# Appendix: The Kohn–Sham potential as the zero-regularisation limit of the proximal map

## 1. Setting and statement

Consider $N$ electrons of mass $m^*$ on $M$ equally spaced points of a line, with spacing $a$ and $1\le N\le 2M$. Energies are measured in units of $t=\hbar^2/(2m^*a^2)$. The one-electron kinetic energy is the finite-difference matrix with $2$ on the diagonal and $-1$ between neighbouring points. Two electrons a distance $x$ apart have the soft-Coulomb energy

$$C(x)=\frac{e^2}{4\pi\epsilon_0\kappa\sqrt{x^2+b^2}},$$

where $\kappa$ is the dielectric constant and $b$ the softening length. With $T$ the total kinetic energy, $W$ the sum of $C/t$ over pairs and $\hat n_i$ the number operator of point $i$, the Hamiltonian in a potential $v\in\mathbb R^M$ is

$$H(v)=K+\sum_i v_i\hat n_i,\qquad K=T+\lambda W. \tag{1}$$

The interacting system has $\lambda=1$ and the Kohn–Sham system has $\lambda=0$. Both derivations hold for either value.

A state is a density matrix $\Gamma$ on the antisymmetric $N$-electron space, and its density is the vector of occupations $\sigma_i=\operatorname{Tr}\Gamma\hat n_i$. We write $\langle v,\sigma\rangle=\sum_i v_i\sigma_i$ and $\|v\|^2=\langle v,v\rangle$. The states form a compact convex set and the density is linear in $\Gamma$, so the set $\mathcal D$ of all densities is compact and convex. The constrained-search functional on $\mathcal D$ and the ground-state energy are

$$F(\sigma)=\min_{\Gamma\to\sigma}\operatorname{Tr}\Gamma K,\qquad E(v)=\min_{\sigma\in\mathcal D}\,\big[F(\sigma)+\langle v,\sigma\rangle\big]. \tag{2}$$

For $\lambda=0$, $F$ is the non-interacting kinetic energy $T_s$.

A potential $v$ *represents* $\rho$ if some ground-state ensemble of $H(v)$ has the density $\rho$. This is equivalent to

$$E(v)=F(\rho)+\langle v,\rho\rangle. \tag{3}$$

Indeed, such an ensemble gives $E(v)\ge F(\rho)+\langle v,\rho\rangle$, and (2) gives the opposite inequality. Conversely, if (3) holds, the state that attains $F(\rho)$ has the energy $E(v)$ and is a ground-state ensemble. By (2), condition (3) can also be written

$$F(\sigma)\ge F(\rho)-\langle v,\sigma-\rho\rangle\quad\text{for all }\sigma\in\mathcal D. \tag{4}$$

This fixes the sign convention: $-v$ is a subgradient of $F$ at $\rho$.

Let $V(\rho)$ be the set of representing potentials, and call $\rho$ *v-representable* if $V(\rho)$ is not empty. Each $\sigma$ in (4) imposes a non-strict linear inequality on $v$, so $V(\rho)$ is closed and convex. If it is not empty, the projection theorem gives it a unique element $v_*$ of least norm. Adding a constant to a potential leaves its ground states unchanged, and the norm is least when the mean vanishes, so $\sum_i v_{*i}=0$.

For $\varepsilon>0$, a pure number in our units, the Moreau–Yosida regularisation of $F$ is

$$F_\varepsilon(\rho)=\min_{\sigma\in\mathcal D}\left[F(\sigma)+\frac{\|\sigma-\rho\|^2}{2\varepsilon}\right]. \tag{5}$$

The minimiser defines the proximal map and an associated potential,

$$\rho_\varepsilon=\operatorname{prox}_\varepsilon(\rho),\qquad v_\varepsilon=\frac{\rho_\varepsilon-\rho}{\varepsilon}. \tag{6}$$

**Theorem.** Fix the grid and a density $\rho\in\mathcal D$.

1. The minimiser in (5) exists and is unique, and $v_\varepsilon$ represents $\rho_\varepsilon$.
2. The norm $\|v_\varepsilon\|$ does not decrease as $\varepsilon$ falls.
3. If $\rho$ is v-representable, $v_\varepsilon\to v_*$ as $\varepsilon\downarrow0$.
4. If $\rho$ is not v-representable, $\|v_\varepsilon\|\to\infty$ as $\varepsilon\downarrow0$.
5. If $\rho$ is v-representable,

$$F(\rho)-\frac\varepsilon2\|v_*\|^2\le F_\varepsilon(\rho)\le F(\rho). \tag{7}$$

For $\lambda=0$ the limit $v_*$ is the Kohn–Sham potential of $\rho$ that has least norm.

## 2. First derivation: minimisation over densities and monotonicity

### Existence of the proximal density

The functional $F$ is convex. If $\Gamma$ and $\Gamma'$ attain $F(\sigma)$ and $F(\sigma')$, and $0\le s\le1$, the mixture $(1-s)\Gamma+s\Gamma'$ is a trial state for $(1-s)\sigma+s\sigma'$, and its expectation value of $K$ is $(1-s)F(\sigma)+sF(\sigma')$.

It is also lower semicontinuous. Let $\sigma_k\to\sigma$, with $\Gamma_k$ attaining $F(\sigma_k)$. By compactness there is a subsequence along which $F(\sigma_k)$ tends to its lower limit and $\Gamma_k$ converges. The limiting state has the density $\sigma$, so $F(\sigma)\le\liminf F(\sigma_k)$.

The bracket in (5) is therefore lower semicontinuous and strictly convex on a compact convex set. It has one minimiser $\rho_\varepsilon$.

### The potential of the proximal density

Take $\sigma\in\mathcal D$ and insert $\rho_\varepsilon+s(\sigma-\rho_\varepsilon)$, with $0<s\le1$, into the bracket of (5). The value cannot fall below the minimum. Bounding $F$ from above by convexity and expanding the square gives

$$0\le s\,[F(\sigma)-F(\rho_\varepsilon)]+s\,\langle v_\varepsilon,\sigma-\rho_\varepsilon\rangle+\frac{s^2}{2\varepsilon}\|\sigma-\rho_\varepsilon\|^2 .$$

Divide by $s$ and let $s\downarrow0$:

$$F(\sigma)\ge F(\rho_\varepsilon)-\langle v_\varepsilon,\sigma-\rho_\varepsilon\rangle. \tag{8}$$

This is (4) for the density $\rho_\varepsilon$, which proves statement 1.

### Monotonicity of the norm

Let $v$ represent $\sigma$ and $v'$ represent $\sigma'$. Write (4) for each pair with the other density as the trial density, and add. The values of $F$ cancel and leave

$$\langle v-v',\sigma-\sigma'\rangle\le0. \tag{9}$$

Apply this to two parameters $0<\delta<\varepsilon$. By (6), $\rho_\delta-\rho_\varepsilon=\delta v_\delta-\varepsilon v_\varepsilon$, so

$$\langle v_\delta-v_\varepsilon,\;\delta v_\delta-\varepsilon v_\varepsilon\rangle\le0. \tag{10}$$

Put $p=\|v_\delta\|$ and $q=\|v_\varepsilon\|$. Expanding (10) and using the Cauchy–Schwarz inequality gives $\delta p^2+\varepsilon q^2\le(\delta+\varepsilon)pq$, that is,

$$(p-q)(\delta p-\varepsilon q)\le0.$$

If $p<q$, both factors would be negative and their product positive. Hence $p\ge q$, which is statement 2.

### The limit

Suppose that $\|v_\varepsilon\|$ stays bounded as $\varepsilon\downarrow0$. Then $\rho_\varepsilon=\rho+\varepsilon v_\varepsilon\to\rho$. By the Bolzano–Weierstrass theorem, every sequence $\varepsilon_k\downarrow0$ has a subsequence along which the potentials converge to some $\bar v$. Take the lower limit of (8) along it. The inner product converges and $F$ is lower semicontinuous, so

$$F(\sigma)\ge F(\rho)-\langle\bar v,\sigma-\rho\rangle\quad\text{for all }\sigma\in\mathcal D.$$

Thus every cluster point of a bounded family $v_\varepsilon$ represents $\rho$. If $V(\rho)$ is empty, the norms must be unbounded, and since they are monotone they tend to infinity. This is statement 4.

If $V(\rho)$ is not empty, apply (9) to the pairs $(v_\varepsilon,\rho_\varepsilon)$ and $(v_*,\rho)$. It gives $\varepsilon\langle v_\varepsilon-v_*,v_\varepsilon\rangle\le0$, and therefore

$$\|v_\varepsilon\|^2\le\langle v_*,v_\varepsilon\rangle\le\|v_*\|\,\|v_\varepsilon\|. \tag{11}$$

The family is bounded by $\|v_*\|$. Each cluster point lies in $V(\rho)$ and has a norm of at most $\|v_*\|$, so it equals $v_*$. A bounded family in $\mathbb R^M$ with a single cluster point converges to it, which proves statement 3.

### The bounds

The trial density $\sigma=\rho$ in (5) gives $F_\varepsilon(\rho)\le F(\rho)$. For the lower bound, use (4) with $v_*$ and complete the square:

$$F(\sigma)+\frac{\|\sigma-\rho\|^2}{2\varepsilon}\ge F(\rho)-\frac\varepsilon2\|v_*\|^2+\frac{\|\sigma-\rho-\varepsilon v_*\|^2}{2\varepsilon}.$$

Dropping the last term and minimising over $\sigma$ proves statement 5.

The upper bound did not use representability. Together with $F_\varepsilon(\rho)=F(\rho_\varepsilon)+\varepsilon\|v_\varepsilon\|^2/2$ and $F(\rho_\varepsilon)\ge E(0)$, it gives

$$\|\rho_\varepsilon-\rho\|^2=\varepsilon^2\|v_\varepsilon\|^2\le2\varepsilon\,[F(\rho)-E(0)]. \tag{12}$$

The densities therefore converge for every $\rho\in\mathcal D$, including those for which the potentials diverge.

## 3. Second derivation: penalised maximisation over potentials

This derivation starts again from Section 1 and uses no result of Section 2.

### The penalised problem

By (2), $E$ is a minimum of affine functions of $v$ and hence concave. Every density has $\|\sigma\|\le N$, so $|E(v)-E(v')|\le N\|v-v'\|$ and $E$ is continuous. Define

$$g(v)=E(v)-\langle v,\rho\rangle,\qquad G_\varepsilon(v)=g(v)-\frac\varepsilon2\|v\|^2 .$$

Equations (2) and (3) say that $g(v)\le F(\rho)$, and that $V(\rho)$ is the set on which equality holds. For $\varepsilon>0$ the function $G_\varepsilon$ is continuous and strictly concave, and it tends to $-\infty$ as $\|v\|\to\infty$. It has one maximiser $w_\varepsilon$, and we write $\Phi(\varepsilon)=G_\varepsilon(w_\varepsilon)$.

On the segment from $w_\varepsilon$ to any $v$, concavity of $g$ and expansion of the penalty give

$$\Phi(\varepsilon)\ge G_\varepsilon\big((1-s)w_\varepsilon+sv\big)\ge(1-s)\Phi(\varepsilon)+sG_\varepsilon(v)+\frac\varepsilon2s(1-s)\|v-w_\varepsilon\|^2 .$$

Subtract $(1-s)\Phi(\varepsilon)$, divide by $s$ and let $s\downarrow0$:

$$G_\varepsilon(v)\le\Phi(\varepsilon)-\frac\varepsilon2\|v-w_\varepsilon\|^2. \tag{13}$$

### The density of a maximiser

**Lemma.** If $\varepsilon\ge0$ and $w$ maximises $G_\varepsilon$, then $w$ represents $\rho+\varepsilon w$.

Let $S(w)$ be the set of densities of the ground-state ensembles of $H(w)$. It is compact and convex. Perturb $w$ to $w+sh$ with $s>0$. By first-order degenerate perturbation theory for Hermitian matrices, the slope of the lowest level is the lowest eigenvalue of $\sum_ih_i\hat n_i$ restricted to the ground eigenspace. That eigenvalue is the least expectation value over the ground-state ensembles, so

$$E(w+sh)=E(w)+s\min_{\sigma\in S(w)}\langle h,\sigma\rangle+o(s).$$

The one-sided derivative of $G_\varepsilon$ at a maximiser cannot be positive. Hence

$$\min_{\sigma\in S(w)}\langle h,\sigma-\rho-\varepsilon w\rangle\le0\quad\text{for every }h. \tag{14}$$

If $\rho+\varepsilon w$ lay outside $S(w)$, the strict separation theorem for a point and a compact convex set would supply an $h$ for which this minimum is positive. So $\rho+\varepsilon w\in S(w)$, and the lemma is proved. Its case $\varepsilon=0$ states that every maximiser of $g$ represents $\rho$.

### Identification with the proximal map

For $\sigma\in\mathcal D$, (2) gives $F(\sigma)\ge E(w_\varepsilon)-\langle w_\varepsilon,\sigma\rangle$. Add the quadratic term of (5) and complete the square:

$$F(\sigma)+\frac{\|\sigma-\rho\|^2}{2\varepsilon}\ge\Phi(\varepsilon)+\frac{\|\sigma-\rho-\varepsilon w_\varepsilon\|^2}{2\varepsilon}.$$

At $\sigma=\rho+\varepsilon w_\varepsilon$ the lemma and (3) turn this into an equality, and the last term vanishes. At every other $\sigma$ the right side exceeds $\Phi(\varepsilon)$. The minimiser in (5) thus exists and is unique, and

$$\rho_\varepsilon=\rho+\varepsilon w_\varepsilon,\qquad v_\varepsilon=w_\varepsilon,\qquad F_\varepsilon(\rho)=\Phi(\varepsilon). \tag{15}$$

With the lemma, this proves statement 1. From here on we write $v_\varepsilon$ for the maximiser.

### Exchange of maximisers

Let $0<\delta<\varepsilon$. Use (13) for $\varepsilon$ with $v=v_\delta$, and for $\delta$ with $v=v_\varepsilon$. In the sum of the two inequalities the values of $g$ cancel, and

$$\|v_\delta-v_\varepsilon\|^2\le\frac{\varepsilon-\delta}{\varepsilon+\delta}\,\big(\|v_\delta\|^2-\|v_\varepsilon\|^2\big). \tag{16}$$

The left side is non-negative, which proves statement 2.

The monotone quantity $\|v_\varepsilon\|^2$ either tends to infinity or has a finite limit. In the second case the right side of (16) tends to zero as both parameters do. The family then satisfies the Cauchy criterion and converges to some $v_0$. For any fixed $v$, let $\varepsilon\downarrow0$ in $G_\varepsilon(v_\varepsilon)\ge G_\varepsilon(v)$. Continuity of $g$ gives $g(v_0)\ge g(v)$, so $v_0$ maximises $g$ and, by the lemma, represents $\rho$. If $V(\rho)$ is empty, this case is excluded, which proves statement 4.

If $V(\rho)$ is not empty, then $g(v_*)=F(\rho)$. Using $v_*$ as a trial potential, and then $g\le F(\rho)$, we obtain

$$F(\rho)-\frac\varepsilon2\|v_*\|^2\le\Phi(\varepsilon)\le F(\rho)-\frac\varepsilon2\|v_\varepsilon\|^2. \tag{17}$$

With (15), this contains statement 5. Comparison of its two ends gives $\|v_\varepsilon\|\le\|v_*\|$. The limit $v_0$ therefore exists, lies in $V(\rho)$ and has a norm of at most $\|v_*\|$. It equals $v_*$, which proves statement 3.

### Sharpness of the lower bound

Using each of $v_\delta$ and $v_\varepsilon$ as a trial potential in the other's problem gives

$$\frac12\|v_\varepsilon\|^2\le\frac{\Phi(\delta)-\Phi(\varepsilon)}{\varepsilon-\delta}\le\frac12\|v_\delta\|^2 .$$

By statement 2 the norms are bounded on any range of parameters bounded away from zero, so (16) makes $v_\varepsilon$ continuous for $\varepsilon>0$. Hence $\Phi'(\varepsilon)=-\|v_\varepsilon\|^2/2$. For v-representable $\rho$, (17) gives $\Phi(\varepsilon)\to F(\rho)$, and integration yields

$$F(\rho)-F_\varepsilon(\rho)=\frac12\int_0^\varepsilon\|v_s\|^2\,ds. \tag{18}$$

It follows that $[F(\rho)-F_\varepsilon(\rho)]/\varepsilon\to\|v_*\|^2/2$. The coefficient of $\varepsilon$ in (7) cannot be replaced by a smaller one.

## 4. What each route assumes

**Shared premises.** The state space has finite dimension, $K$ is Hermitian, and the density is linear in the state. The target $\rho$ belongs to $\mathcal D$, and the grid is fixed while $\varepsilon\downarrow0$. States are ensembles, so representability means ensemble representability. The penalty is the square of a norm that comes from an inner product, which both routes use when they expand squares. Neither route assumes a non-degenerate ground state, a differentiable $F$ or a potential that is unique up to a constant.

**The first route** rests on properties of $F$. Convexity gives (8), and ensembles enter here, through the mixing of two minimising states. Lower semicontinuity gives the existence of the minimiser and allows the passage to the limit in (8). Convergence rests on compactness: a bounded sequence of potentials has a convergent subsequence. The route uses no perturbation theory and no continuity of $E$.

**The second route** rests on properties of $E$: concavity, continuity and the one-sided derivative given by perturbation theory. Ensembles enter through the convexity of $S(w)$, which the separation theorem requires. Convergence rests on completeness of the space of potentials, through (16), and no subsequence is selected. The functional $F$ enters through (2) and (3), and neither its convexity nor its lower semicontinuity is invoked.

**Where the routes meet.** The identity

$$2\langle v_\delta-v_\varepsilon,\delta v_\delta-\varepsilon v_\varepsilon\rangle=(\varepsilon+\delta)\|v_\delta-v_\varepsilon\|^2-(\varepsilon-\delta)\big(\|v_\delta\|^2-\|v_\varepsilon\|^2\big)$$

shows that (10) and (16) are the same inequality. The first route obtains it from the variational principle for two densities, and the second from the quadratic decrease (13) about two maximisers.

**The choice of norm.** Let the penalty be $\langle\sigma-\rho,Q(\sigma-\rho)\rangle/(2\varepsilon)$ with $Q$ symmetric and positive definite. The substitution $\sigma\to Q^{1/2}\sigma$, $v\to Q^{-1/2}v$ preserves $\langle v,\sigma\rangle$ and restores the form (5). Both proofs then apply with $v_\varepsilon=Q(\rho_\varepsilon-\rho)/\varepsilon$, and the limit is the representing potential that minimises $\langle v,Q^{-1}v\rangle$.

## 5. Example: two electrons in a gated semiconductor wire

Take $M=N=2$ and $\lambda=0$. Write the density as $\rho=(1+z,1-z)$ and a potential of zero mean as $v=(-u,u)$, so that $\langle v,\rho\rangle=-2uz$ and $\|v\|^2=2u^2$. The spin-summed one-particle density matrix is positive semidefinite, so its off-diagonal element has a modulus of at most $\sqrt{1-z^2}$. A doubly occupied orbital with non-negative amplitudes attains this value. The lower orbital in the potential $v$ has the energy $2-\sqrt{1+u^2}$. Thus

$$F=T_s=4-2\sqrt{1-z^2},\qquad E=4-2\sqrt{1+u^2}.$$

The ground state is non-degenerate and has $z=u/\sqrt{1+u^2}$. Densities with $|z|<1$ are therefore v-representable, with $u_*=z/\sqrt{1-z^2}$, and those with $z=\pm1$ are not.

The first route minimises $4-2\sqrt{1-y^2}+(y-z)^2/\varepsilon$ over the densities $(1+y,1-y)$. Its condition is $y/\sqrt{1-y^2}=(z-y)/\varepsilon$, and by (6) the right side is $u_\varepsilon$. The second route maximises $4-2\sqrt{1+u^2}+2uz-\varepsilon u^2$. Both lead to

$$\frac{u_\varepsilon}{\sqrt{1+u_\varepsilon^2}}+\varepsilon u_\varepsilon=z. \tag{19}$$

For $|z|<1$, expansion about $u_*$ gives $u_\varepsilon=u_*-\varepsilon u_*(1+u_*^2)^{3/2}+O(\varepsilon^2)$. For $z=1$, $u_\varepsilon$ diverges and (19) gives $\varepsilon u_\varepsilon^3\to1/2$, so that

$$u_\varepsilon\sim(2\varepsilon)^{-1/3},\qquad F-F_\varepsilon\sim\tfrac32(2\varepsilon)^{1/3}.$$

For this density $F_\varepsilon$ still tends to $F$, but the difference has no bound linear in $\varepsilon$.

To obtain an interacting target density, take a model wire with these assumed parameters: an effective mass of 0.2 electron masses, a dielectric constant of 12, a spacing of 5 nm and a softening length of 3 nm. A gate raises the potential energy of the second point above that of the first by an assumed 30 meV. Then $t$ is 7.62 meV. In units of $t$ the gate offset $\Delta$ is 3.94, and $U=[C(0)-C(a)]/t$ is 2.55. In the singlet basis with occupations $(2,0)$, $(1,1)$ and $(0,2)$, the interacting Hamiltonian is

$$\begin{pmatrix}U-\Delta&-\sqrt2&0\\-\sqrt2&0&-\sqrt2\\0&-\sqrt2&U+\Delta\end{pmatrix},$$

with the constant $4+C(a)/t$ removed. On this scale the triplet lies at zero and the lowest singlet at −2.34. The normalised singlet eigenvector $(c_1,c_2,c_3)$ gives $z=c_1^2-c_3^2$, which is 0.6766. Hence $u_*$ is 0.9189 and $u_*^2$ is 0.8444.

The table lists the solutions of (19) for this target and for the non-representable density $(2,0)$.

| $\varepsilon$ | $u_\varepsilon$, target | $u_\varepsilon^2$, target | $(F-F_\varepsilon)/\varepsilon$, target | $u_\varepsilon$, $z=1$ | $(2\varepsilon)^{-1/3}$ |
|---|---|---|---|---|---|
| 1 | 0.3480 | 0.1211 | 0.2952 | 0.531 | 0.794 |
| 0.1 | 0.7526 | 0.5665 | 0.6865 | 1.568 | 1.710 |
| 0.01 | 0.8968 | 0.8043 | 0.8240 | 3.617 | 3.684 |
| 0.001 | 0.9166 | 0.8402 | 0.8423 | 7.906 | 7.937 |

For both densities $u_\varepsilon$ grows as $\varepsilon$ falls. For the target it stays below $u_*$, and $(F-F_\varepsilon)/\varepsilon$ lies between $u_\varepsilon^2$ and $u_*^2$, as (17) requires. In the limit, the Kohn–Sham potential of the model rises from the first point to the second by $2u_*t$, which is 14.0 meV. Subtracting the gate offset leaves a Hartree-exchange-correlation contribution of −16.0 meV.

The potential $u_\varepsilon$ that solves (19) is plotted against $\varepsilon$ on logarithmic axes, for the target with $z$ fixed at 0.6766 and for the non-representable density with $z=1$. Both curves rise monotonically as $\varepsilon$ falls, in line with statement 2. The target curve levels off at the Kohn–Sham value $u_*$ of 0.9189 (statement 3), while the curve for $z=1$ approaches $(2\varepsilon)^{-1/3}$ from below and diverges (statement 4).

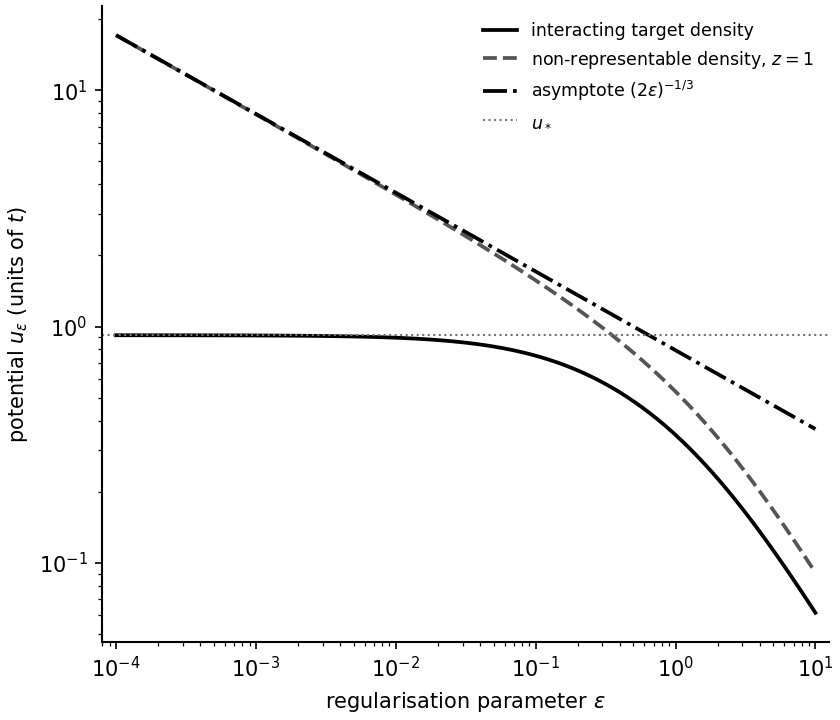

